Diagonalising the Tomonaga–Luttinger Hamiltonian of a helical edge

1. Premises and conventions

Model an edge of monolayer 1T′-WTe₂ by two linear branches: right movers (R, r = +1) with spin up and left movers (L, r = −1) with spin down. This structure is an assumption of the model. So is the separate conservation of the particle numbers of the two branches.

The edge is a ring of length L. Momentum k is measured from the Fermi point of each branch, and the boundary condition places each Fermi point midway between two levels:

k = (2π/L)(n − 1/2), n integer.

The reference state fills all levels with rk < 0. Colons denote subtraction of the reference value. The free Hamiltonian is

H₀ = Σ_r Σ_k ħ v_F r k :c†_{r,k} c_{r,k}:

For q = 2πm/L with integer m ≠ 0, define

ρ_r(q) = Σ_k c†_{r,k+q} c_{r,k}, with ρ_r(q)† = ρ_r(−q),

and let N_r be the particle number relative to the reference. In real space ρ_r(x) = (1/L) Σ_q e^(−iqx) ρ_r(q), where the q = 0 component is N_r.

2. The anomalous commutator

Pause and predict: both density operators move particles along the same branch. Do they commute?

The fermion anticommutators give

[ρ_r(q), ρ_r(−q)] = Σ_k (n_{r,k+q} − n_{r,k}).

Shifting k in the first term would suggest zero, but each sum alone is infinite. Split n into its reference value and its deviation. A state with finitely many excitations has finitely many deviations, so their shifted sums cancel. The reference values remain. For R and q > 0, the level k + q is filled when k < −q, while k is filled when k < 0. The difference is −1 for each of the qL/2π levels between −q and 0. Reversing the branch or q reverses the sign:

[ρ_r(q), ρ_r(−q)] = −r q L/2π.

For q + q′ ≠ 0 the sums in [ρ_r(q), ρ_r(q′)] have finitely many nonzero terms on such a state, so the shift is allowed and the commutator vanishes. Densities of different branches commute.

For q > 0 we can therefore define bosons:

a_q = √(2π/qL) ρ_R(−q), b_q = √(2π/qL) ρ_L(q),

with [a_q, a†_q] = [b_q, b†_q] = 1.

3. Kinetic energy as a quadratic form

Since ρ_r(q) raises k by q, [H₀, ρ_r(q)] = ħ v_F r q ρ_r(q). Each a†_q or b†_q thus adds the energy ħ v_F q. The lowest state at given N_R, N_L is annihilated by every a_q and b_q, because no state of lower energy has the same numbers. For N_R > 0 its R energy is

(2πħv_F/L) Σ_{j=1}^{N_R} (j − 1/2) = πħv_F N_R²/L,

and holes give the same result for N_R < 0. The L branch behaves alike.

Pause and predict: do the boson states built on these lowest states fill the whole fermion space, or could some states be missing?

Count them. With x = exp(−2πħv_F/(L k_B T)) and fugacity z, the fermion partition function of one branch is

Π_{j≥1} (1 + z x^(j−1/2))(1 + z⁻¹ x^(j−1/2)).

The boson states contribute

Σ_N z^N x^(N²/2) Π_{j≥1} 1/(1 − x^j).

Jacobi's triple product identity, valid for 0 < x < 1 and z ≠ 0, makes the two equal. Every state contributes a positive term, so none is missing. Hence

H₀ = Σ_{q>0} ħ v_F q (a†_q a_q + b†_q b_q) + (πħv_F/L)(N_R² + N_L²).

The kinetic energy, quadratic in fermions, is also quadratic in densities.

4. Adding the interaction

Take

H_int = ∫dx [g₂ ρ_R ρ_L + (g₄/2)(ρ_R² + ρ_L²)],

with boson operators normal ordered. The couplings are constant for |q| ≤ Q and vanish for |q| > Q. Define y₂ = g₂/(2πħv_F) and y₄ = g₄/(2πħv_F).

Pause and predict: which coupling creates pairs of bosons?

Insert the Fourier sums. The product ρ_R(q)ρ_L(−q) equals (qL/2π) a†_q b†_q, so g₂ creates pairs, while g₄ multiplies a†_q a_q and b†_q b_q. With A = 1 + y₄ and B = y₂, the part with 0 < q ≤ Q is

Σ_q ħ v_F q [A(a†_q a_q + b†_q b_q) + B(a_q b_q + a†_q b†_q)],

and the number part is

(πħv_F/L)[A(N_R² + N_L²) + 2B N_R N_L].

Bosons with q > Q keep their free energy ħ v_F q.

5. The Bogoliubov rotation

Set, for each q ≤ Q,

a = α cosh θ − β† sinh θ, b = β cosh θ − α† sinh θ.

The new operators obey boson commutators because cosh²θ − sinh²θ = 1. Substitution gives three terms in the bracket:

pair term: (B cosh 2θ − A sinh 2θ)(αβ + α†β†)
number term: (A cosh 2θ − B sinh 2θ)(α†α + β†β)
constant: A(cosh 2θ − 1) − B sinh 2θ

Pause and predict: which θ removes the pair term, and when does it exist?

The condition is tanh 2θ = B/A. With A > 0, a real θ exists when |B| < A, that is |y₂| < 1 + y₄, which we now assume. Then cosh 2θ = A/√(A² − B²) and sinh 2θ = B/√(A² − B²), so the number term has coefficient √(A² − B²). Define

u = v_F √((1 + y₄)² − y₂²),
K = e^(−2θ) = √((1 + y₄ − y₂)/(1 + y₄ + y₂)).

For the number part, let N = N_R + N_L and J = N_R − N_L. Then

A(N_R² + N_L²) + 2B N_R N_L = ½[(A + B)N² + (A − B)J²].

The definitions give u/K = v_F(A + B) and uK = v_F(A − B). The diagonal Hamiltonian is therefore

H = E₀ + Σ_{0<q≤Q} ħuq (α†_q α_q + β†_q β_q) + Σ_{q>Q} ħv_F q (a†_q a_q + b†_q b_q) + ½(πħ/L)[(u/K)N² + uK J²],

E₀ = Σ_{0<q≤Q} ħq [u − v_F(1 + y₄)].

N and J are integers of equal parity.

6. Compressibility and charge stiffness

For J = 0 and no bosons, the energy per length at density n = N/L is E₀/L + ½πħu n²/K. In a long ring n may be treated as continuous. Then μ = πħu n/K, and

dn/dμ = K/(πħu).

Pause and predict: the compressibility contains K/u. Which combination governs acceleration by a force?

Let n_q = ρ_R(q) + ρ_L(q) and j_q = ρ_R(q) − ρ_L(q). Section 2 gives [n_{−q}, j_q] = [j_{−q}, n_q] = qL/π. The algebra used for N and J also applies to each q, so up to a constant the part with 0 < |q| ≤ Q is

½(πħ/L) Σ_q [(u/K) n_q n_{−q} + uK j_q j_{−q}].

Add a potential energy U(x) with components in this range and force F = −∂U/∂x. Heisenberg's equation gives, in real space,

∂n/∂t = −∂(uK j)/∂x,
∂j/∂t = −(u/K) ∂n/∂x + F/(πħ).

The first line identifies the number current I = uK j. Starting from uniform density, the second gives

∂I/∂t = (uK/πħ) F.

The stiffness is uK/(πħ) for number current and e²uK/(πħ) for electric current.

When is uK = v_F? From uK = v_F(1 + y₄ − y₂), this holds when g₂ = g₄. An interaction (g/2)(ρ_R + ρ_L)², which depends on the total density, meets this condition.

Galilean invariance gives the same equality for a different system. Suppose the long-wave Hamiltonian above describes a single-species gas of mass m and mean density n₀, with k_F = πn₀ and v_F = ħk_F/m. Pair forces cancel in the total momentum, so a uniform force gives ∂I/∂t = n₀F/m. Comparison yields uK = πħn₀/m = v_F. The edge model contains no such mass; its equality rests on g₂ = g₄.

7. Numerical illustration: a model 1T′-WTe₂ edge

Assume v_F = 2 × 10⁵ m/s, a total-density interaction with g₂ = g₄ = g = 1.2 eV nm, and a ring of length L = 1000 nm. Assume also that Q exceeds 2π/L, so the lowest boson feels the interaction.

Pause and predict: will repulsion raise or lower the boson velocity, and what will it do to the compressibility?

The coupling is y₂ = y₄ = 1.45. The formulas give

u = 3.95 × 10⁵ m/s
K = 0.506
uK = 2.00 × 10⁵ m/s
lowest boson energy 2πħu/L = 1.63 meV
dn/dμ = 0.620 per eV and nm

The velocity rises, while the compressibility falls to 0.256 of its free value 1/(πħv_F). The product uK equals v_F, so in this model the repulsion stiffens the edge against compression and leaves its charge stiffness unchanged.

The plot below shows the boson velocity, the charge stiffness and the compressibility, each divided by its free value, against the coupling g = g₂ = g₄ at fixed v_F = 2 × 10⁵ m/s. As the repulsion grows, the velocity rises and the compressibility falls, while the stiffness stays at its free value throughout. The vertical line marks the coupling assumed here, g = 1.2 eV nm.

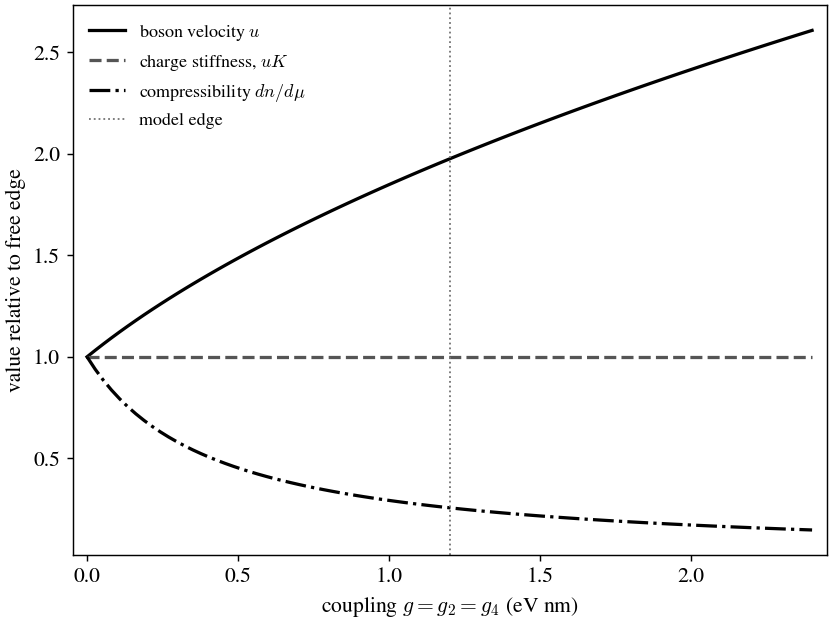

